# Cold plate with an isothermal base: resistance, base temperature and required flow

## Problem

A server processor delivers a steady heat flow $Q$ = 500 W to the metal base of a liquid-cooled plate. The coolant enters at $T_\mathrm{in}$ = 300 K with mass flow rate $\dot m$ = 0.015 kg/s.

The plate and coolant are a model system with two assumed parameters:

- specific heat of the coolant, $c_p$ = 4200 J/(kg K)
- total conductance from base to coolant, $UA$ = 50 W/K

Find

1. the thermal resistance $R=(T_\mathrm{b}-T_\mathrm{in})/Q$, where $T_\mathrm{b}$ is the base temperature;
2. the base temperature and the outlet temperature of the coolant;
3. the conductance that would bring the base to 310 K at the same flow rate;
4. whether a larger conductance alone can bring the base to 306 K, and, if it cannot, the conductance needed at a flow rate of 0.03 kg/s.

**Premises.** The base has one uniform temperature. The coolant stays liquid, has constant $c_p$, and receives all of $Q$ through the base. Heat conduction along the stream, viscous heating and the effect of pressure on enthalpy are left out. The local conductance does not depend on temperature. In parts 3 and 4, $UA$ is a free design parameter.

## Derivation

Let $T$ be the mixed-mean temperature of the coolant at a point along the stream, and let $a$ be the conductance accumulated between the inlet and that point. Thus $a$ runs from $0$ to $UA$. With the heat capacity rate $C=\dot m c_p$, the energy balance of a short section is

$$C\,dT=(T_\mathrm{b}-T)\,da .$$

Since $T_\mathrm{b}$ is constant, separating the variables and integrating from the inlet gives

$$T_\mathrm{b}-T(a)=(T_\mathrm{b}-T_\mathrm{in})\,e^{-a/C}.$$

At the outlet $a=UA$. The heat taken up by the stream is therefore

$$Q=C\,(T_\mathrm{out}-T_\mathrm{in})=C\,(T_\mathrm{b}-T_\mathrm{in})\left[1-e^{-UA/C}\right],$$

and division gives

$$R=\frac{1}{C\left[1-e^{-UA/C}\right]} .$$

For finite $UA$ the bracket is less than 1, so $R>1/C$. As $UA$ grows at fixed $C$, the bracket rises towards 1 and $R$ falls towards $1/C$.

## Solution

### 1. Resistance

The heat capacity rate is

$C=\dot m c_p$ = (0.015 kg/s) × (4200 J/(kg K)) = 63 W/K.

The exponent is the ratio of two conductances and has no unit:

$UA/C$ = (50 W/K)/(63 W/K) = 0.794.

The bracket is $1-e^{-UA/C}$ = 0.548, so

$R$ = 1/[(63 W/K) × 0.548] = **0.0290 K/W**.

If the coolant stayed at its inlet temperature, the resistance would be $1/UA$ = 0.0200 K/W. The warming of the stream multiplies this value by $(UA/C)/[1-e^{-UA/C}]$ = 1.45.

### 2. Temperatures

The base temperature is

$T_\mathrm{b}=T_\mathrm{in}+QR$ = 300 K + (500 W) × (0.0290 K/W) = **314.5 K**.

The outlet temperature follows from the energy balance of the whole stream:

$T_\mathrm{out}=T_\mathrm{in}+Q/C$ = 300 K + (500 W)/(63 W/K) = **307.9 K**.

The temperature profile gives the same outlet value through $T_\mathrm{out}=T_\mathrm{b}-(T_\mathrm{b}-T_\mathrm{in})e^{-UA/C}$.

### 3. Conductance for a cooler base

The required resistance is

$R$ = (310 K − 300 K)/(500 W) = 0.0200 K/W.

It exceeds $1/C$ = 0.0159 K/W, so a finite conductance can reach it. Solving the formula for $UA$ gives

$$UA=-C\ln\!\left(1-\frac{1}{RC}\right).$$

With $RC$ = 1.26, the result is $UA$ = **99.4 W/K**.

### 4. Limit set by the flow

The second target requires

$R$ = (306 K − 300 K)/(500 W) = 0.0120 K/W.

This is below $1/C$ at the original flow rate. **No increase in $UA$ alone can reach the target.** In terms of temperature, the base stays above $T_\mathrm{in}+Q/C$, which is the outlet temperature of 307.9 K.

The condition $C>1/R$ sets a lower bound on the flow rate:

$\dot m>1/(R\,c_p)$ = 0.0198 kg/s.

The flow rate of 0.03 kg/s satisfies it. The heat capacity rate is then $C$ = 126 W/K, and the formula of part 3 gives

$UA$ = −(126 W/K) × ln(1 − 1/1.51) = **136 W/K**.

The target thus needs both a higher flow rate than the original one and a conductance larger than the original 50 W/K.

How far can a larger conductance cool the base at each flow rate? The plot shows $T_\mathrm{b}$ against $UA$ for $\dot m$ = 0.015 kg/s and 0.03 kg/s, with $Q$ = 500 W, $T_\mathrm{in}$ = 300 K and $c_p$ = 4200 J/(kg K) held fixed. At the lower flow rate the curve levels off towards 307.9 K and stays above the target of 306 K, while at the higher one it crosses the target at $UA$ = 136 W/K.

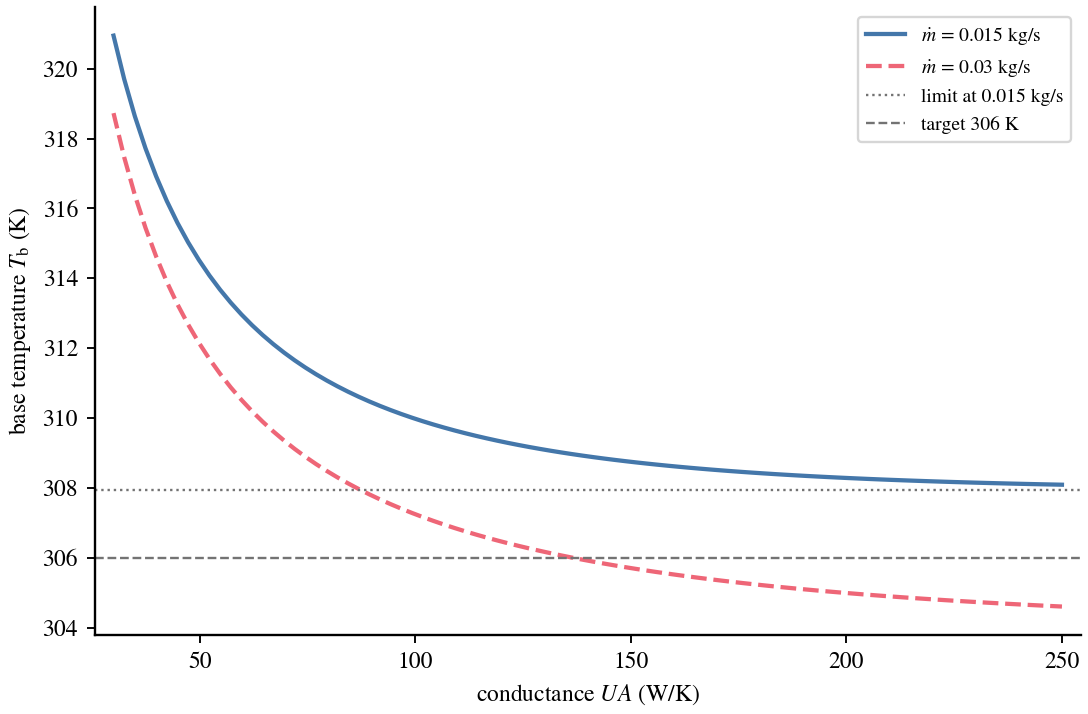

